# Three estimates of the relativistic shift

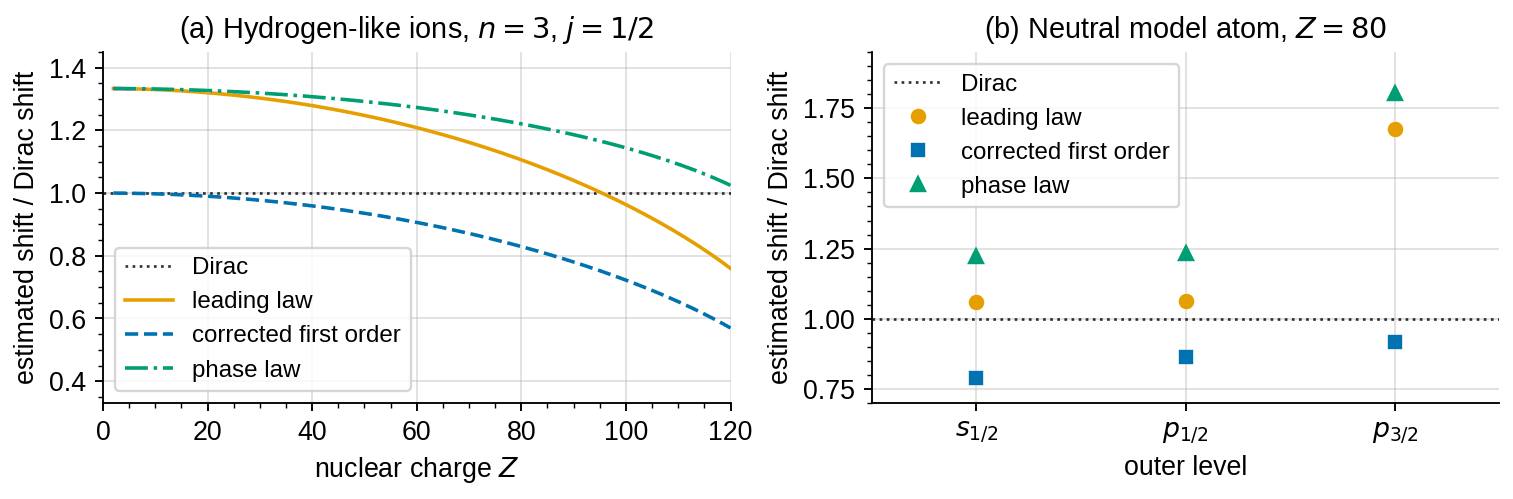

**Examiner:** Point nuclei, fixed potentials. Which estimate serves the ions in panel (a)?

**Student:** Blue for light ions, orange around its crossing with the dotted line, teal at the right edge.

**Examiner:** Why do orange and teal start together, too high?

**Student:** Both omit the binding correction, which removes $3/(4n)=1/4$ of the leading shift at $n=3$. The excess is $1/(1-\tfrac14)=4/3$.

**Examiner:** And the orange crossing?

**Student:** A cancellation. Orange also omits higher orders in $Z\alpha$ ($\alpha$: fine-structure constant), which enlarge the Dirac shift until they offset that excess.

**Examiner:** Now the model atom in panel (b). Your choice?

**Student:** Orange for all three levels. The nuclear charge is the same, so the cancellation is too.

**Examiner:** Compare the three orange circles.

**Student:** The last one breaks away; there blue is closest. So the cancellation depends on $j$. Screening and binding subtract about 0.245 from $1/(j+\tfrac12)$: a quarter of it for $j=\tfrac12$, but half for $j=\tfrac32$. Orange then starts with an excess of $0.5/0.255\approx2$.

**Examiner:** Could higher orders absorb that?

**Student:** No. Blue omits them as well, and its $p_{3/2}$ square falls short by less than a tenth.